In 1963 J. B. Gunn found that a steady high voltage across a piece of gallium arsenide made the current oscillate at microwave frequencies. The explanation lay in two kinds of conduction valley: the field heats electrons out of a light, fast valley at Γ into heavier, slower ones at L, so the current can fall as the field rises. Whether enough electrons make the move depends on the energy step, but also on how much room awaits them at the top. That room can be estimated from constant-energy contours, here for a model zincblende alloy treated in tight binding, with every site given the average properties of the mixture.

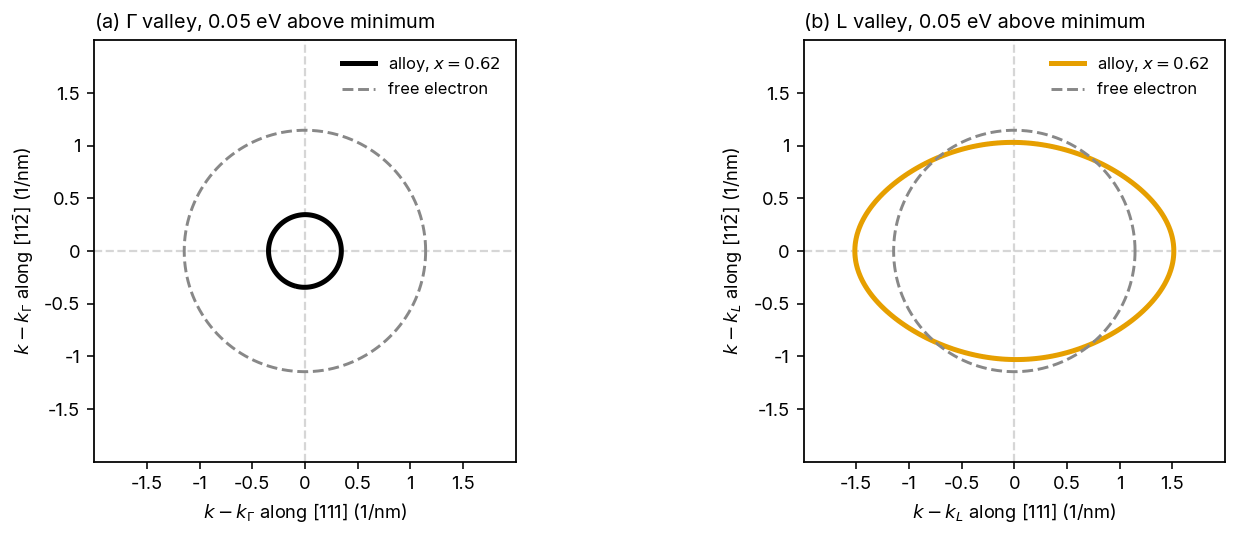

Each solid curve marks the states 0.05 eV above its own valley minimum. The dashed circle is the same contour for a free electron and serves as a mass gauge: for a parabolic band, the distance from the centre grows as the square root of the mass. Where the orange curve passes outside the dashed one, the electron responds more sluggishly than in vacuum; where it passes inside, more readily.

The number of states enclosed is proportional to a volume in $k$-space. At Γ this is a sphere whose radius $r$ you can take from panel (a). At L, symmetry about [111] makes the third semi-axis equal to the vertical one, so panel (b) supplies both the long semi-axis $a$ and the short one $b$. The crystal has four L valleys, which gives

$$R = \frac{4ab^2}{r^3}.$$

Your readings should put $R$ near 150. Most of this comes from the size of each valley; the fourfold multiplicity is the smaller part.

Now set that room against the climb. In this model the L minima lie 0.19 eV above Γ. If the electrons share one temperature $T$ and are dilute, the ratio of L to Γ populations is about $R\,e^{-0.19\,\mathrm{eV}/k_BT}$, where $k_B$ is Boltzmann's constant. The two populations are equal when

$$k_BT = \frac{0.19\ \mathrm{eV}}{\ln 150} \approx 0.038\ \mathrm{eV},$$

or roughly 440 K. This is the temperature of the electrons, which a strong field can raise well above that of the lattice. Half of them have moved although $k_BT$ is only a fifth of the step.

For a device, two inputs need better values. Tight-binding models of this simple kind tend to make L valleys too heavy across their axis, and the 0.19 eV spacing is within the model's error, so even the order of the valleys is uncertain in a real alloy. The logarithm softens the first problem: a transverse mass ten times smaller would cut $R$ to 15, yet raise the required $k_BT$ only to about 0.07 eV. The spacing has no such protection, since the required temperature is directly proportional to it.

A run of the calculation behind this took 0.07 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
